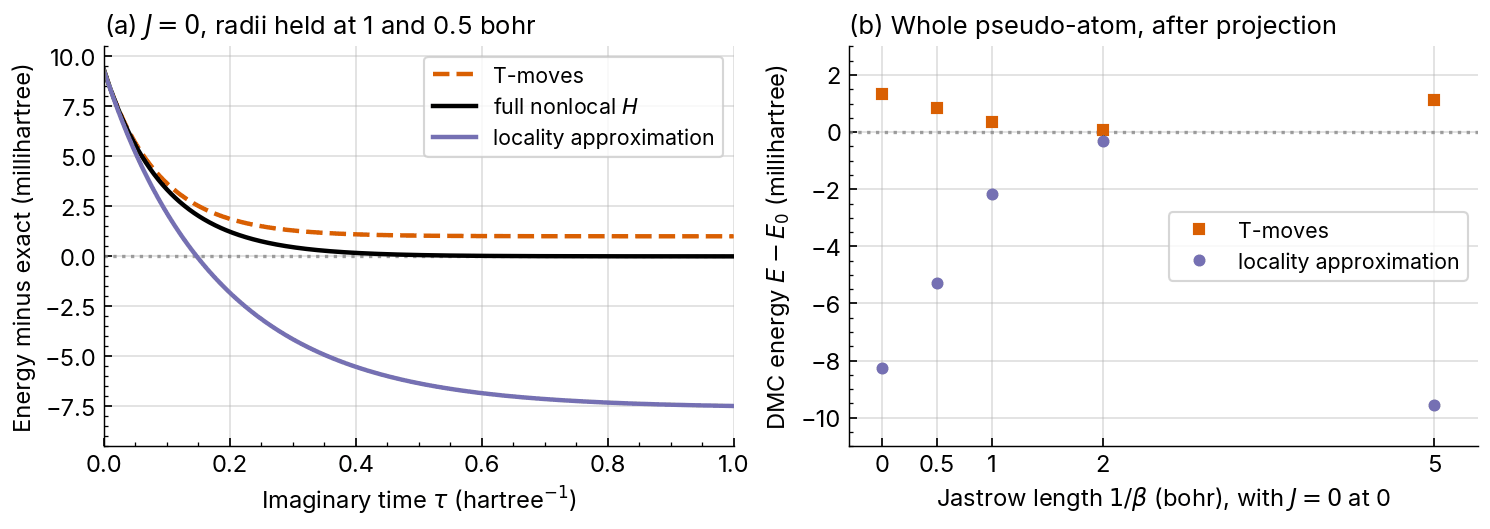

**Exercise.** Diffusion Monte Carlo (DMC) projects a trial function towards the ground state in imaginary time. Here it treats a model two-electron atom with a pseudopotential that repels only p waves. The results are computed without random sampling. The trial function has no nodes; its factor $e^J$ correlates the electrons, and $1/\beta$ sets the distance over which $J$ levels off. Because the repulsion is nonlocal, both practical schemes replace some or all of it by a local potential built from the trial function.

1. In (a), only the angles move. Each curve finally approaches its plateau exponentially, at a rate equal to the gap between an s-like and a p-like level. The full pseudopotential raises the p-like level by 4.6 hartree and leaves the s-like one alone. How much of this repulsion survives in the locality approximation?
2. Cover the dotted line in (b), since $E_0$ is normally unknown. For each scheme, keep the Jastrow length with the lowest energy. Uncover the line: where does this rule work, and why?

**Solution.**

1. The black curve falls from about 3.3 to 1.2 millihartree between $\tau=0.1$ and $0.2$, so its rate is $\ln(3.3/1.2)/0.1\approx10$ hartree. The blue curve's height above its plateau, near $-7.5$, falls from about 5.7 to 2.0 between $\tau=0.2$ and $0.4$: $\ln(5.7/2.0)/0.2\approx5$ hartree. The gap has lost about 5 hartree, which within reading error is the whole repulsion. None survives. With $J=0$ the trial function has no angular dependence, so the p projector acting on it gives zero, and so does the local replacement.

2. For T-moves the rule selects 2 bohr, where the square almost touches the line. For the locality approximation it selects 5 bohr, the worst of the five choices, about 9.5 millihartree too low. T-moves localize only the positive part of the nonlocal kernel, which can only raise the ground-state energy, so lower is closer. The locality approximation localizes both signs and loses that bound. At 5 bohr its energy is even lower than at $J=0$, where the p repulsion is already gone: the local replacement now acts as a net attraction.